Biaxial edge stress for template magnification

1. What I want and what I assume

I want the stresses that must act on the four edges of an imprint template so that its pattern changes scale by chosen amounts along x and y. My premises are these.

(a) The template is a rectangular plate occupying −a/2 ≤ x ≤ a/2, −b/2 ≤ y ≤ b/2, −t/2 ≤ z ≤ t/2. It is homogeneous, isotropic and linearly elastic, with Young's modulus E > 0 and Poisson's ratio 0 < ν < 1/2. The pattern lies on one of the large faces and moves with the material there.

(b) The unloaded plate is free of stress. Temperature is constant, and there are no body forces.

(c) The two large faces carry no load. Forces enter through the four edges.

(d) Strains are small, so I keep terms of first order in them and evaluate areas on the undeformed plate.

(e) The strain I aim for is the same at every point of the plate, with no shear in the xy plane.

Sign convention: tensile stress and extension are positive. A compressed template has negative strain, and I write the pressure on an edge as p = −σ.

With u and v the displacements along x and y, the target is

u = εx·x,  v = εy·y.

A pattern point (x, y) therefore moves to ((1 + εx)x, (1 + εy)y). The magnifications are 1 + εx and 1 + εy, so the scale changes are the two strains themselves. I have fixed the centre and excluded rotation, which removes the rigid motion.

2. Which stresses can be present

For an isotropic body, Hooke's law reads

εij = [(1 + ν)σij − ν δij T]/E,  T = σxx + σyy + σzz.

Here δij is 1 for equal indexes and 0 otherwise. Summing the three diagonal components gives

εxx + εyy + εzz = (1 − 2ν)T/E.

Since ν < 1/2, this fixes T from the strains. Hooke's law then fixes each σij. A uniform strain thus means a uniform stress.

The load on a surface with outward unit normal n has components Σj σij nj. On the large faces n points along ±z, and the load vanishes by premise (c). Hence σxz = σyz = σzz = 0 on these faces and, because the stress is uniform, throughout the plate. The absence of in-plane shear strain gives 0 = εxy = (1 + ν)σxy/E, so σxy = 0 as well.

Two components remain, which I call σx and σy. On the edges x = ±a/2 the load is normal to the edge and equals σx per unit area, counted positive outward. On the edges y = ±b/2 it equals σy in the same sense. The internal stresses I solve for are therefore the edge stresses I must apply.

3. Solving for the edge stresses

With σzz = 0, Hooke's law becomes

εx = (σx − νσy)/E
εy = (σy − νσx)/E.

To eliminate σy, I multiply the second line by ν and add it to the first:

εx + νεy = (σx − νσy + νσy − ν²σx)/E = (1 − ν²)σx/E.

Because ν² < 1, I may divide by 1 − ν². Exchanging x and y gives the partner equation:

σx = E(εx + νεy)/(1 − ν²)
σy = E(εy + νεx)/(1 − ν²).

This is the general result. Each edge stress depends on both scale changes, because a stress along one axis also strains the other.

The thickness is free to respond. Adding the two stresses gives

σx + σy = E(1 + ν)(εx + εy)/(1 − ν²) = E(εx + εy)/(1 − ν).

Hooke's law for the z direction then yields

εz = −ν(σx + σy)/E = −ν(εx + εy)/(1 − ν).

If the in-plane area shrinks, the plate thickens.

4. Do these loads produce the strain I want?

So far I have shown which loads the target strain requires. I also need the converse: that applying them leads to this strain and no other.

The stress is uniform, so its spatial derivatives vanish and force equilibrium holds at every interior point. The displacements u = εx·x, v = εy·y, w = εz·z reproduce the strains. The field is therefore a solution for these edge loads.

Suppose there were a second solution with the same loads. Let u′, ε′ and σ′ be the differences between the two displacements, strains and stresses. By linearity the difference satisfies Hooke's law and equilibrium, with zero load on the whole surface. The divergence theorem gives

∫ Σij σ′ij ε′ij dV = ∮ Σij σ′ij nj u′i dS = 0.

To read off the sign of the left integrand, I split the stress into its mean part and the remainder s′ij = σ′ij − δij T′/3, whose diagonal sum is zero. Hooke's law then gives

Σij σ′ij ε′ij = [(1 + ν)/E] Σij s′ij² + [(1 − 2ν)/(3E)] T′².

Both coefficients are positive under premise (a). The integral can vanish only if s′ij = 0 and T′ = 0 everywhere. Then the stress difference and the strain difference are zero, and the two solutions differ by a rigid motion, which I have already fixed. The calculated loads do produce the chosen magnification.

5. Three cases

Equal scaling. Setting εx = εy = ε gives

σx = σy = Eε(1 + ν)/(1 − ν²) = Eε/(1 − ν).

Scaling x alone. Setting εy = 0 gives

σx = Eεx/(1 − ν²),  σy = νEεx/(1 − ν²) = νσx.

The y edges must be loaded although the y scale is unchanged. For compression along x, both stresses are negative, so all four edges are pushed inward. The y pressure cancels the sideways expansion that the x pressure would cause.

Loading the x edges alone. Setting σy = 0 in Hooke's law gives

σx = Eεx,  εy = −νεx.

The x scale can still be set as desired, but the y scale changes by the fraction ν of it, with the opposite sign.

The last case also marks a limit for edge actuators that can push but not pull. They need σx ≤ 0 and σy ≤ 0, which means

εx + νεy ≤ 0 and εy + νεx ≤ 0.

For a given compression εx < 0, the second condition is εy ≤ ν|εx|, while the first is εy ≤ |εx|/ν. Since ν < 1, the second is the stricter one. Its boundary is loading of the x edges alone. Pure x compression, with εy = 0, lies inside the permitted range.

6. From stress to actuator force

An edge at x = ±a/2 has area bt, and an edge at y = ±b/2 has area at. The inward force on each edge is therefore

Fx = −σx·bt,  Fy = −σy·at.

For scaling x alone, Fy/Fx = νa/b. On a square plate this ratio is ν. Opposite edges carry equal and opposite forces, so there is no net force. The uniform pressures act symmetrically about the centre, so there is no net torque either.

7. Numerical illustration: compression in x only

I take a fused silica template that must shrink by 10 parts per million in x and keep its y scale. I model it with an assumed Young's modulus of 70 GPa and an assumed Poisson's ratio of 0.17. The plate is 150 mm square and 6 mm thick. Its pattern is centred and extends 30 mm along y.

The target is εx = −10 parts per million and εy = 0. The required pressures are

px = E|εx|/(1 − ν²) = 0.721 MPa on each x edge
py = νpx = 0.123 MPa on each y edge.

Multiplying by the edge area gives the forces:

Fx = 649 N on each x edge
Fy = 110 N on each y edge.

To see what the y force achieves, I remove it and readjust the x pressure to keep the same εx. That pressure is E|εx| = 0.700 MPa, and the template now expands along y by ν|εx| = 1.70 parts per million. At the upper and lower ends of the pattern, half its y extent from the centre, the outward displacement is 25.5 nm. This is the y overlay error that the pressure py = νpx removes in the model.

The plot below shows both edge pressures against the chosen y scale change εy, with εx held at −10 parts per million and the same E and ν. The two pressures are equal for equal scaling, εy = εx, and py falls to zero at εy = 1.70 parts per million, where the x edges are loaded alone. To the right of that point py is negative, so actuators that can only push cannot reach those scale changes.

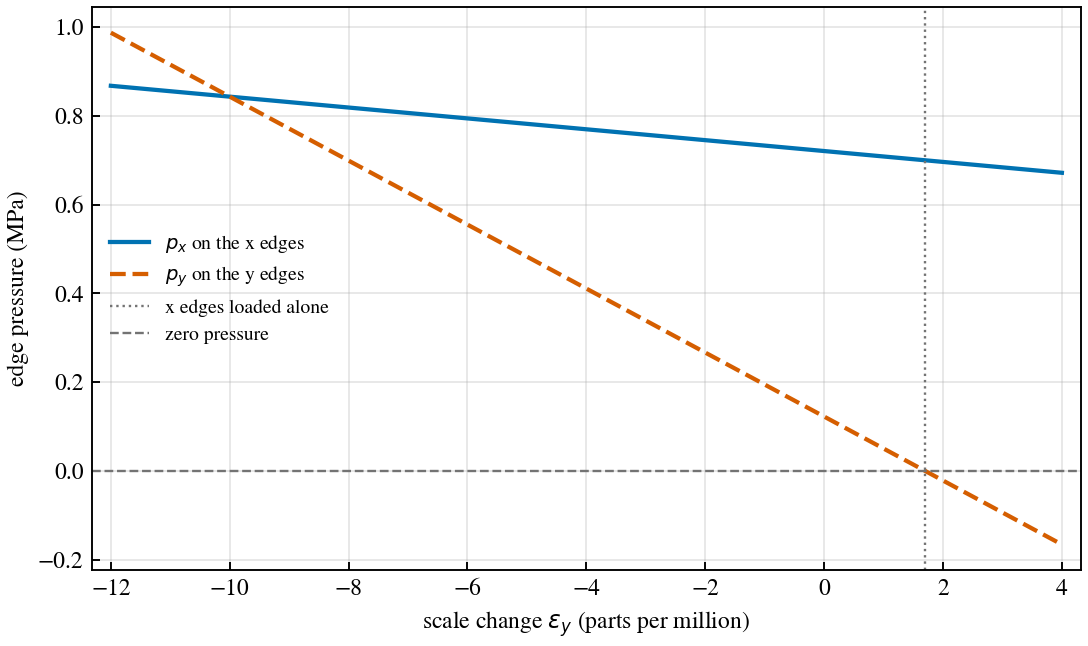

